\section*{Current plateau of a high-field domain in a metal-to-insulator switch}

\subsection*{Statement}

A strip of length $L$ and uniform cross-section carries a uniform current density $J$. Its resistivity is $\rho_m$ below $T_c$ and $\rho_i>\rho_m$ above it. Heat leaves at the rate $H(T-T_0)$ per unit volume, with $T_0<T_c$. The thermal conductivity $\kappa$ and $H$ are constant, $T$ varies along the strip alone, and no heat crosses the ends. Write
\begin{equation}
\Delta=T_c-T_0,\qquad \lambda=\sqrt{\kappa/H}.
\end{equation}
A stationary hot domain of length $\ell$, centred in the strip with $0<\ell<L$, obeys
\begin{equation}
J^2=\frac{2H\Delta}{\rho_m+\rho_i+(\rho_i-\rho_m)S},\qquad
S=\frac{\sinh[(\ell-L/2)/\lambda]}{\sinh[L/(2\lambda)]},
\label{exact}
\end{equation}
\begin{equation}
V=J\,[\rho_mL+(\rho_i-\rho_m)\ell].
\label{voltage}
\end{equation}
When $\ell\gg\lambda$ and $L-\ell\gg\lambda$, $S$ tends to zero and the current takes the plateau value
\begin{equation}
J_p=\sqrt{\frac{2H(T_c-T_0)}{\rho_m+\rho_i}} .
\label{plateau}
\end{equation}
There $V$ grows linearly with $\ell$ at fixed $J_p$: a larger voltage belongs to a longer domain.

\subsection*{Proof}

The stationary heat equation is $\kappa T''+\rho(T)J^2-H(T-T_0)=0$. With $x=0$ at the centre, its symmetric solution with insulated ends is
\begin{equation}
T-T_0=\begin{cases}
\rho_iJ^2/H-A\cosh(x/\lambda), & |x|<\ell/2,\\
\rho_mJ^2/H+B\cosh[(L/2-|x|)/\lambda], & |x|>\ell/2.
\end{cases}
\end{equation}
Let $a=\ell/(2\lambda)$ and $b=(L-\ell)/(2\lambda)$. At the walls $T=T_c$, and continuity of the heat flux gives $A\sinh a=B\sinh b$. Eliminating $A$ and $B$,
\begin{equation}
\left(\frac{\rho_iJ^2}{H}-\Delta\right)\tanh a=\left(\Delta-\frac{\rho_mJ^2}{H}\right)\tanh b .
\end{equation}
Hence
\begin{equation}
\frac{H\Delta}{J^2}=\rho_m+(\rho_i-\rho_m)w,\qquad
w=\frac{\tanh a}{\tanh a+\tanh b}=\frac{1+S}{2},
\end{equation}
which is \eqref{exact}. Since $0<w<1$, both $A$ and $B$ are positive, so the domain is above $T_c$ and the rest below it, as assumed. Adding the voltages of the two phases gives \eqref{voltage}.

The plateau also follows from one isolated wall. Multiplying the heat equation by $T'$ and integrating between the bulk temperatures $T_0+\rho_mJ^2/H$ and $T_0+\rho_iJ^2/H$ gives
\begin{equation}
(\rho_i-\rho_m)J^2\left[\frac{(\rho_m+\rho_i)J^2}{2H}-\Delta\right]=0,
\end{equation}
whose non-zero root is \eqref{plateau}.

\subsection*{Dimensional analysis}

The eight quantities $J,H,\Delta,\rho_m,\rho_i,\kappa,\ell,L$ involve four independent units: ampere, metre, kelvin and watt. Four groups remain:
\begin{equation}
j=J\sqrt{\frac{\rho_m}{H\Delta}},\quad r=\frac{\rho_i}{\rho_m},\quad y=\frac{\ell}{\lambda},\quad \Lambda=\frac{L}{\lambda}.
\end{equation}
In these variables
\begin{equation}
j=\frac{1}{\sqrt{1+(r-1)w}},\qquad
v=\frac{V}{L\sqrt{\rho_mH\Delta}}=j\left[1+(r-1)\frac{y}{\Lambda}\right].
\end{equation}
At fixed $r,y,\Lambda$, both $J$ and $V$ scale as $\Delta^{1/2}$ for every $\Delta>0$. Multiplying both resistivities by $c$ multiplies $J$ by $c^{-1/2}$ and $V$ by $c^{1/2}$.

\subsection*{Regimes and leading corrections}

\textbf{Resistivity ratio.} On the plateau $j_p=\sqrt{2/(1+r)}$. Expansion about $r=1$ and in $1/r$ gives
\begin{equation}
j_p\simeq1-\frac{r-1}{4}\quad(r\to1),\qquad
j_p\simeq\sqrt{\frac2r}\left(1-\frac1{2r}\right)\quad(r\to\infty).
\end{equation}
The leading forms $1$ and $\sqrt{2/r}$ meet at $r=2$.

\textbf{Distant walls.} Writing the hyperbolic sines as exponentials gives $S=(e^{-(\Lambda-y)}-e^{-y})/(1-e^{-\Lambda})$. To first order in the exponentials,
\begin{equation}
\frac{J}{J_p}\simeq1+\frac{r-1}{2(r+1)}\left[e^{-\ell/\lambda}-e^{-(L-\ell)/\lambda}\right].
\label{tail}
\end{equation}
The current lies above the plateau for $\ell<L/2$, below it for $\ell>L/2$, and on it at $\ell=L/2$, where $S=0$.

\textbf{Short domain or short metal remainder.} Since $dw/dy=\cosh(y-\Lambda/2)/[2\sinh(\Lambda/2)]$,
\begin{equation}
j\simeq1-\frac{r-1}{4}\,y\coth\frac{\Lambda}{2}\quad(y\to0),
\end{equation}
\begin{equation}
j\simeq\frac1{\sqrt r}\left[1+\frac{r-1}{4r}(\Lambda-y)\coth\frac{\Lambda}{2}\right]\quad(y\to\Lambda).
\end{equation}

\textbf{Short strip.} Let $f=\ell/L$. For $\Lambda\to0$, expansion of $S$ gives $w\simeq f+f(1-f)(1-2f)\Lambda^2/12$, so
\begin{equation}
\frac{JV}{L}\simeq H\Delta\left[1-\frac{(r-1)f(1-f)(1-2f)}{12[1+(r-1)f]}\,\Lambda^2\right].
\end{equation}
Constant power density replaces constant current.

\textbf{Cooling and conduction.} Because $\Lambda^2=HL^2/\kappa$, large $H$ or small $\kappa$ at fixed $L$ and $f$ leads to the plateau, and the opposite limits lead to constant power density. In both limits $J\propto H^{1/2}$ to leading order; the prefactor depends on $f$ in the second.

\subsection*{Crossovers}

\textbf{Strip length.} There is a length $L_\times=\Lambda_\times\lambda$, independent of $r$, with
\begin{equation}
\Lambda_\times\coth(\Lambda_\times/2)=4,\qquad \Lambda_\times=\text{3.83}.
\end{equation}
For $L<L_\times$ the voltage rises with $\ell$ throughout. For $L>L_\times$ it first falls, then rises, then falls.

To prove this, note that $dv/dy$ has the sign of
\begin{equation}
G(y)=2[1+(r-1)w]-[\Lambda+(r-1)y]\frac{dw}{dy}.
\end{equation}
Its values at the ends and the middle are
\begin{equation}
G(0)=2-\frac{\Lambda}{2}\coth\frac{\Lambda}{2},\quad G(\Lambda)=rG(0),\quad
G\!\left(\frac{\Lambda}{2}\right)=(r+1)\left[1-\frac{\Lambda}{4\sinh(\Lambda/2)}\right]>0 .
\end{equation}
The derivative $G'$ has the sign of $(r-1)-[\Lambda+(r-1)y]\tanh(y-\Lambda/2)$. This is positive for $y\le\Lambda/2$ and decreases with $y$ beyond, so $G$ rises and then may fall, but does not rise again. The signs at the ends therefore decide the number of zeros. Since $\Lambda\coth(\Lambda/2)$ increases with $\Lambda$, these signs change at $\Lambda_\times$.

\textbf{Ends of the rising branch.} For $\Lambda\gg1$, setting $G=0$ and keeping the exponential of the nearer end gives the minimum at $y=y_1$ and the maximum at $y=\Lambda-z_1$:
\begin{equation}
e^{-y_1}[\Lambda+(r-1)(y_1+2)]=2(r+1),\quad
e^{-z_1}[r\Lambda-(r-1)(z_1+2)]=2(r+1).
\end{equation}
At fixed $r$ and $\Lambda\to\infty$, $y_1\simeq\ln[\Lambda/(2r+2)]$ and $z_1\simeq\ln[r\Lambda/(2r+2)]$. The rising branch then fills a fraction of the strip that tends to one.

\textbf{Onset of the plateau.} By \eqref{tail}, the leading relative deviation stays below $\varepsilon<(r-1)/(2r+2)$ when both $\ell$ and $L-\ell$ exceed
\begin{equation}
d_\varepsilon=\lambda\ln\frac{r-1}{2(r+1)\varepsilon}.
\end{equation}

\subsection*{Numbers for a model manganite strip}

The model represents a La$_{0.7}$Sr$_{0.3}$MnO$_3$ strip near its Curie temperature by the resistivity step above. Its assumed parameters are $T_c=$ 350 K, $\rho_m=$ 2 × 10⁻⁵ $\Omega\,$m, $\rho_i=$ 10⁻⁴ $\Omega\,$m, $\kappa=$ 2 W/(m\,K) and $H=$ 2 × 10¹⁴ W/(m$^3$\,K). The given conditions are $T_0=$ 330 K and $L=$ 2000 nm. The results belong to this model.

The thermal length is $\lambda=$ 100 nm and $L_\times=$ 383 nm, so the strip is on the long side of the crossover. The plateau is $J_p=$ 8.16 × 10⁹ A/m$^2$. Far from the walls the metal is at 336.7 K and the insulator at 363.3 K; the fields are 1.63 × 10⁵ V/m and 8.16 × 10⁵ V/m.

The voltage rises with domain length from $\ell=$ 97.8 nm to 1810 nm. For $\varepsilon=$ 0.01, $d_\varepsilon=$ 351 nm. Equations \eqref{exact} and \eqref{voltage} give:

\begin{center}
\begin{tabular}{ccc}
$\ell/L$ & $J/J_p$ & $V$ (V)\\
\hline
$1/4$ & 1.0023 & 0.6547\\
$1/2$ & 1.0000 & 0.9798\\
$3/4$ & 0.99776 & 1.303
\end{tabular}
\end{center}

From the first row to the last, the voltage grows by a factor of 1.99 while the current density falls by 0.448 per cent.

The current density $J/J_p$ from \eqref{exact} is plotted against the domain fraction $\ell/L$ for strips of length 200 nm, 600 nm and 2000 nm, with $\lambda=$ 100 nm and $\rho_i/\rho_m=$ 5 held fixed. In the longest strip it stays close to the plateau except near the two ends, whereas in the shortest it falls steadily with domain length. All three curves cross at $\ell=L/2$, where $J=J_p$.

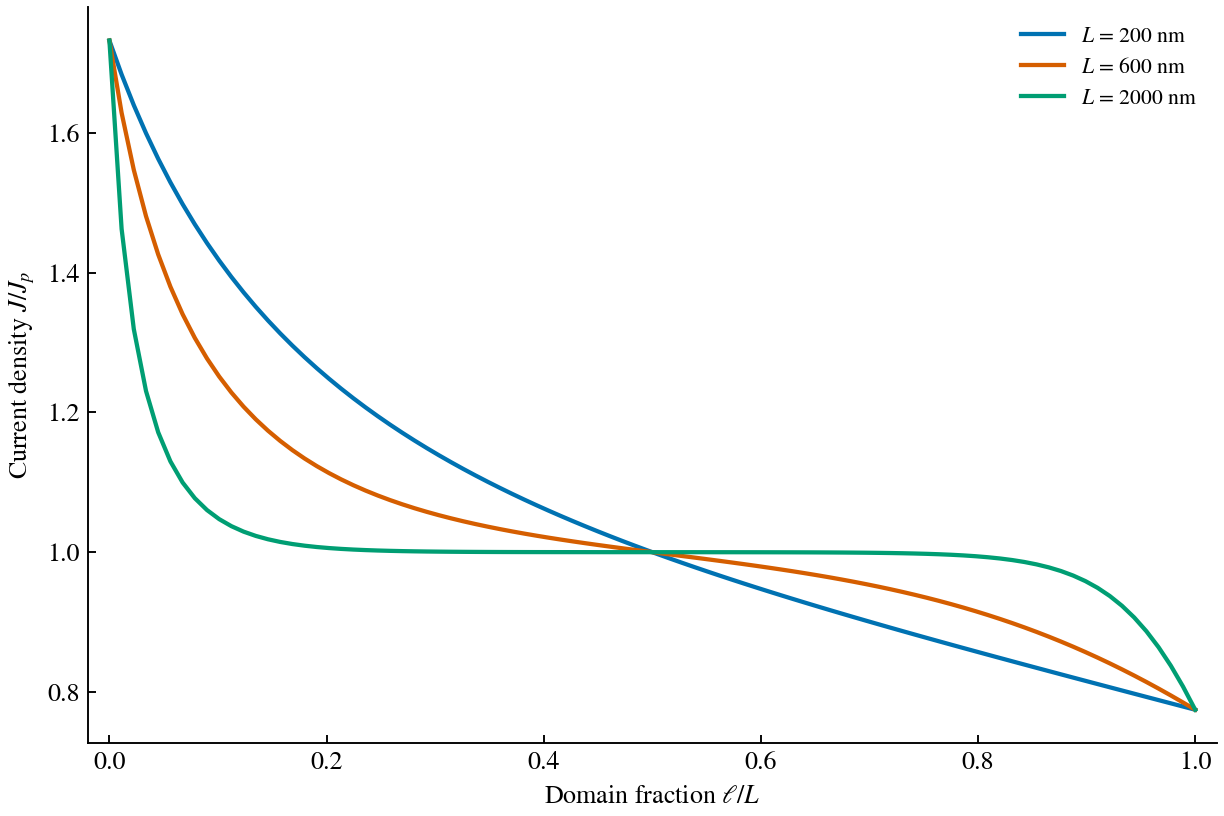

